# Equipartition time of the α-FPUT chain with N = 32

**Conventions.** I take a ring of $N$ equal masses, with mass, harmonic spring constant and the unit of length set to one. Times, frequencies and energies are therefore pure numbers. With the strain $r_j=q_{j+1}-q_j$, each bond stores

$$V(r)=\tfrac12 r^2+\tfrac{\alpha}{3}r^3+\tfrac{\beta}{4}r^4 .$$

The α-chain has $\beta=0$ and the β-chain has $\alpha=0$. The energy per mass is $\varepsilon$. Modes carry $0<k<N$, and $-k$ means $N-k$. The uniform translation $k=0$ carries no strain and is left out. With $p=\pi k/N$, the harmonic frequency is $\omega_k=2\sin p$. A resonance is called exact when its frequency mismatch is zero.

## Problem 1. Which parameter can the time depend on?

**Task.** Find the combinations of $\alpha$, $\beta$ and $\varepsilon$ that control the motion.

**Solution.** I scale the displacements by $\sqrt\varepsilon$, so $r=\sqrt\varepsilon\,\rho$, and leave time alone. The bond energy divided by $\varepsilon$ becomes

$$\tfrac12\rho^2+\tfrac{\alpha\sqrt\varepsilon}{3}\rho^3+\tfrac{\beta\varepsilon}{4}\rho^4 .$$

The scaled chain has unit energy per mass. Its couplings are $\lambda=\alpha\sqrt\varepsilon$ and $\beta\varepsilon$. At fixed $N$ and fixed scaled initial state, the α-chain time is a function of $\lambda$. What remains is to find the power.

## Problem 2. Can two phonons merge into one?

**Task.** Test $\omega_1+\omega_2=\omega_3$ with $k_3=k_1+k_2$ modulo $N$.

**Solution.** For $p_1+p_2<\pi$, the sum-to-product formulas give

$$\omega_1+\omega_2-\omega_3=8\sin\frac{p_1}{2}\,\sin\frac{p_2}{2}\,\sin\frac{p_1+p_2}{2}>0 .$$

For $p_1+p_2>\pi$, I replace each $p$ by $\pi-p$. This leaves all three frequencies unchanged and returns to the first case. The sum $p_1+p_2=\pi$ leads to the excluded mode $k=0$. Three-wave resonance is therefore forbidden for every $N$.

Each factor is smallest at $k_1=k_2=1$, so the mismatch is at least $8\sin^2(\pi/2N)\sin(\pi/N)$. For N = 32 this bound is 0.00189.

Applying the inequality twice also forbids one phonon from splitting into three. Among four-wave processes, two-to-two scattering remains.

## Problem 3. Where are the four-wave resonances?

**Task.** Solve $\omega_1+\omega_2=\omega_3+\omega_4$ with $k_1+k_2=k_3+k_4$ modulo $N$, treating $p$ as continuous.

**Solution.** Let $P=p_1+p_2$, $\delta=(p_1-p_2)/2$ and $\delta'=(p_3-p_4)/2$. Then $\omega_1+\omega_2=4\sin(P/2)\cos\delta$.

If $p_3+p_4=P$, the frequency condition gives $\cos\delta'=\cos\delta$. The outgoing pair is then the incoming pair, and nothing is exchanged.

The other possibility, up to swapping the two sides, is the Umklapp case $p_3+p_4=P-\pi$. Now $\omega_3+\omega_4=-4\cos(P/2)\cos\delta'$, so

$$\cos\delta'=-\tan(P/2)\,\cos\delta .$$

Wherever this yields positive $p_3$ and $p_4$, there is a nontrivial resonance. The solutions form a two-parameter family in $P$ and $\delta$.

As a sample I take $P/2$ = 2.3 and $\delta$ = 0.6. The incoming frequencies are 0.478 and 1.98. The outgoing ones are 1.80 and 0.660. Energy has moved to different frequencies.

## Problem 4. Does the cubic chain couple to these resonances?

**Task.** Find the four-wave amplitude generated by $\alpha$ and $\beta$.

**Solution.** Newton's law for the strain, written in Fourier space, is

$$\ddot r_k=-\omega_k^2\,[\,r+\alpha r^2+\beta r^3\,]_k .$$

Two waves with combined wave number $q$ and combined frequency $W$ drive a forced strain through the quadratic term. It equals $-2\alpha R$ times the product of the two amplitudes, with

$$R=\frac{\omega_q^2}{\omega_q^2-W^2}.$$

Problem 2 keeps the denominator away from zero. I insert the forced strains back into the stress and collect the product of three different waves. Its coefficient is

$$A=6\beta-4\alpha^2(R_{12}+R_{13}+R_{14}).$$

Here $R_{12}$ has $q=k_1+k_2$ and $W=\omega_1+\omega_2$. The other two have $q=k_1-k_j$ and $W=\omega_1-\omega_j$, for $j=3,4$.

Write $s_i=\sin p_i$. The half-angle formulas give

$$R_{12}=-\frac{\cos^2\frac{p_1+p_2}{2}}{s_1s_2},\qquad R_{1j}=\frac{\cos^2\frac{p_1-p_j}{2}}{s_1s_j}.$$

I add them, using $s_1+s_2=s_3+s_4$ and $p_3+p_4=P-\pi$:

$$R_{12}+R_{13}+R_{14}-1=\frac{\sin^2(P/2)}{s_3s_4}-\frac{\cos^2(P/2)}{s_1s_2}.$$

The products are $s_1s_2=\cos^2\delta-\cos^2(P/2)$ and $s_3s_4=\cos^2\delta'-\sin^2(P/2)$. The resonance condition of Problem 3 then gives $\sin^2(P/2)\,s_1s_2=\cos^2(P/2)\,s_3s_4$. The right-hand side vanishes, and on every nontrivial resonance

$$A=6\beta-4\alpha^2 .$$

The α-chain has $A=-4\alpha^2$, which is nonzero. At this order it scatters with the same strength as a β-chain with $|\beta|=2\alpha^2/3$.

## Problem 5. What do the four-wave kinetics relax to?

**Task.** Write the kinetic equation for the wave action $n_k$ and find a family of stationary spectra.

**Solution.** My premises are random phases and large occupation. The Bose factors for $1+2\leftrightarrow3+4$ are

$$(n_1+1)(n_2+1)n_3n_4-n_1n_2(n_3+1)(n_4+1).$$

The quartic terms cancel and the cubic ones dominate at large occupation. One process then contributes

$$\dot n_1=w\,n_1n_2n_3n_4\,X,\qquad X=\frac1{n_1}+\frac1{n_2}-\frac1{n_3}-\frac1{n_4},$$

with $w\ge0$ proportional to $A^2$. It also gives $\dot n_2=\dot n_1$ and $\dot n_3=\dot n_4=-\dot n_1$.

The entropy $S=\sum_k\ln n_k$ changes by $w\,n_1n_2n_3n_4X^2\ge0$ per process. A stationary state therefore needs $X=0$ for every active process. Because two phonons enter and two leave, this is met by

$$n_k=\frac{\Theta}{\omega_k-\mu},$$

where $\Theta$ is the temperature in energy units. For $\Theta>0$, positive occupations require $\mu$ below the lowest mode frequency. The total action and the energy fix $\mu$ and $\Theta$.

The energy of a mode is $\omega_kn_k=\Theta\,\omega_k/(\omega_k-\mu)$. It is equal for all modes when $\mu=0$. Below, $T_{\rm eq}$ for four-wave kinetics means the relaxation time towards this family.

## Problem 6. How does the rate scale for large N?

**Task.** Turn the couplings into a time.

**Solution.** Consider one process with coupling $v$ and mismatch $\Delta$. I assume that its relative phase decorrelates as $e^{-\Gamma\tau}$, and I take $v\ll\Gamma$. Second-order perturbation theory gives the transfer rate

$$2v^2\,{\rm Re}\int_0^\infty e^{i\Delta\tau-\Gamma\tau}\,d\tau=\frac{2v^2\Gamma}{\Gamma^2+\Delta^2}.$$

Now let the mismatches lie densely on the scale $\Gamma$, with a smooth density $g$. Summing over them gives

$$g\int_{-\infty}^{\infty}\frac{2v^2\Gamma}{\Gamma^2+\Delta^2}\,d\Delta=2\pi g v^2 .$$

The width has dropped out, and the rate goes as the coupling squared.

For four waves, $v$ carries a factor $1/N$ from the mode normalisation. A given mode has of order $N^2$ partner combinations, so $g\propto N^2$ and $gv^2$ tends to a finite limit. In the scaled chain of Problem 1, $v$ is proportional to $\beta\varepsilon$ or to $\alpha^2\varepsilon$. Hence

$$T_{\rm eq}\propto(\beta\varepsilon)^{-2}\ \text{(β-chain)},\qquad T_{\rm eq}\propto(\alpha^2\varepsilon)^{-2}\ \text{(α-chain)}.$$

The premises are weak coupling, random phases, dense mismatches, and removal of the cubic terms by a near-identity change of variables.

## Problem 7. What survives in a ring of 32 masses?

**Task.** Find which exact resonances exist when $N$ is a power of two, with $N\ge8$, and what they can transport.

**Solution.** The modes $k$ and $-k$ share one frequency, so I group them into shells $s=1,\dots,N/2$. With $\zeta=e^{i\pi/N}$ and $s=N/2-j$,

$$\omega_s=2\cos\frac{\pi j}{N}=\zeta^j+\zeta^{-j}=\zeta^j-\zeta^{N-j},$$

where $j=0$ gives the value 2. Different shells use different powers of $\zeta$, all below $N$. For $N$ a power of two, $x^N+1$ is the cyclotomic polynomial of order $2N$ and is irreducible over the rationals. No nonzero rational polynomial of lower degree vanishes at $\zeta$. The shell frequencies are therefore linearly independent over the rationals.

An exact resonance is an integer relation between shell frequencies, so all its coefficients vanish. Every shell must appear equally often among the incoming and outgoing waves. Three consequences follow.

1. **Odd orders are empty.** There is no exact five-wave resonance.
2. **Quartets are isolated.** The outgoing waves are the incoming ones with some directions reversed. Wave-number conservation leaves the nontrivial case
$$\{k,\ N/2-k\}\to\{-k,\ k-N/2\},\qquad k=1,\dots,N/4,$$
and its reverse. These 8.00 processes act on disjoint sets of modes.
3. **Shell energies are frozen.** Each exact resonance, of any order, conserves $n_k+n_{-k}$. Exact resonances cannot equalise energy between frequencies.

Six-wave resonances do connect different quartets. An example is $(1,2,-3)\to(-1,-2,3)$, whose wave numbers sum to zero on both sides. It exchanges directions of travel, while the energy in shells 1, 2 and 3 stays put.

Energy equipartition in this ring must therefore come from processes with nonzero mismatch.

## Problem 8. The equipartition time for N = 32

**Task.** Take $\alpha$ = 0.25 and $\varepsilon$ = 0.002. Find the six-wave law and the conditions under which it gives the equipartition time.

**Solution.** The control parameter is $\lambda^2=\alpha^2\varepsilon$ = 1.25 × 10⁻⁴. For the phase decorrelation I assume a model width $\Gamma=\lambda^2$, with prefactor one.

First I look at two processes that do move energy between shells. Both conserve wave number.

| process | absolute mismatch |
|---|---|
| $(6,7)\to(15,-2)$ | 6.23 × 10⁻⁴ |
| $(4,-11,15)\to(5,-10,13)$ | 3.45 × 10⁻⁵ |

The assumed width is smaller than the mismatch of this quartet and larger than that of this sextet. It is also smaller than every three-wave mismatch, by the bound of Problem 2. The sextet shows that a six-wave channel between shells can open at this width. One channel does not establish a dense set, so density remains a premise.

I now make three assumptions:

- Cubic terms, and those quartic and quintic terms that change shell energies, are removed by a near-identity change of variables.
- The remaining six-wave couplings between shells are nonzero.
- Their mismatches are dense on the scale $\Gamma$, with a smooth density.

A tree diagram with six external waves contains four cubic vertices. The coupling is therefore $v\propto\lambda^4$ at fixed $N$. The dense rate of Problem 6 gives

$$\frac1{T_{\rm eq}}\propto v^2\propto\lambda^8,\qquad T_{\rm eq}\propto(\alpha^2\varepsilon)^{-4}=\alpha^{-8}\varepsilon^{-4}.$$

If the active sextets include two-to-four processes, the stationary condition applied to $n_k=\Theta/(\omega_k-\mu)$ leaves $2\mu/\Theta=0$. Then $\mu=0$, and the final state has equal energy in every mode.

The density premise decides the exponent. Suppose instead that one isolated sextet limits the transfer. For $|\Delta|\ll\Gamma$, its rate is $2v^2/\Gamma\propto\lambda^6$. For $|\Delta|\gg\Gamma$ at fixed $\Delta$, it is $2v^2\Gamma/\Delta^2\propto\lambda^{10}$. Halving $\alpha$ at fixed $\varepsilon$ then stretches the time as follows.

| transfer mechanism | $T_{\rm eq}$ | factor on halving $\alpha$ |
|---|---|---|
| dense four-wave, large $N$ | $\alpha^{-4}$ | 16.0 |
| isolated six-wave, small mismatch | $\alpha^{-6}$ | 64.0 |
| dense six-wave | $\alpha^{-8}$ | 256 |
| isolated six-wave, large mismatch | $\alpha^{-10}$ | 1024 |

If one isolated sextet limits the transfer, its rate $2v^2\Gamma/(\Gamma^2+\Delta^2)$ with $v\propto\lambda^4$ and $\Gamma=\lambda^2$ sets the local exponent $n=-d\ln T_{\rm eq}/d\ln\alpha$, plotted here against $\alpha$ for the sextet $(4,-11,15)\to(5,-10,13)$ at fixed $N$ = 32 and $\varepsilon$ = 0.002. As $\alpha$ grows, the exponent falls from near 10 to near 6. It crosses the dense six-wave value 8 where $\Gamma=|\Delta|$, at $\alpha$ = 0.131.

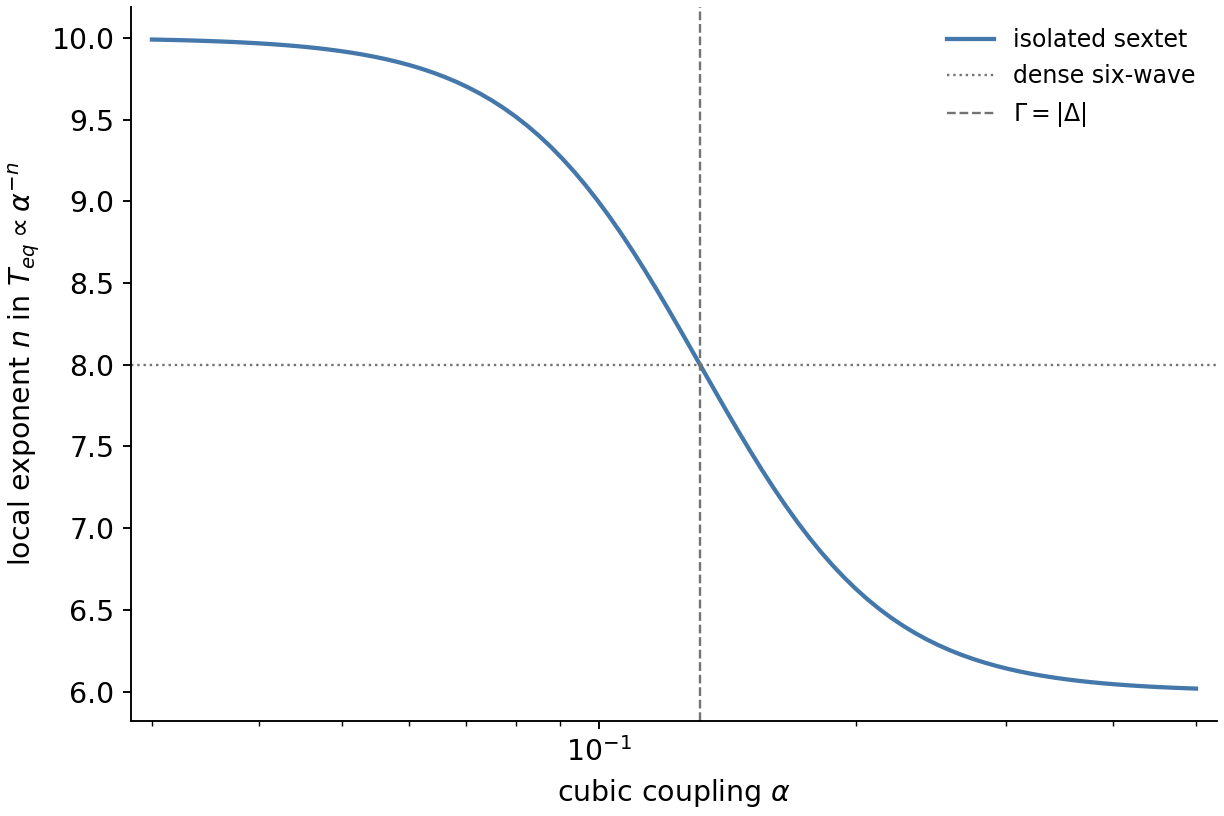

**Result.** For the α-chain with N = 32, exact resonances of every order leave the shell energies frozen. Under the three assumptions above, and if the active sextets include two-to-four processes, six-wave processes with small mismatch bring equipartition in a time

$$T_{\rm eq}\propto(\alpha^2\varepsilon)^{-4}.$$

At fixed energy per mass this is the $\alpha^{-8}$ law. In the large-$N$ limit, under the premises of Problem 6, the dense Umklapp quartets give $(\alpha^2\varepsilon)^{-2}$ instead.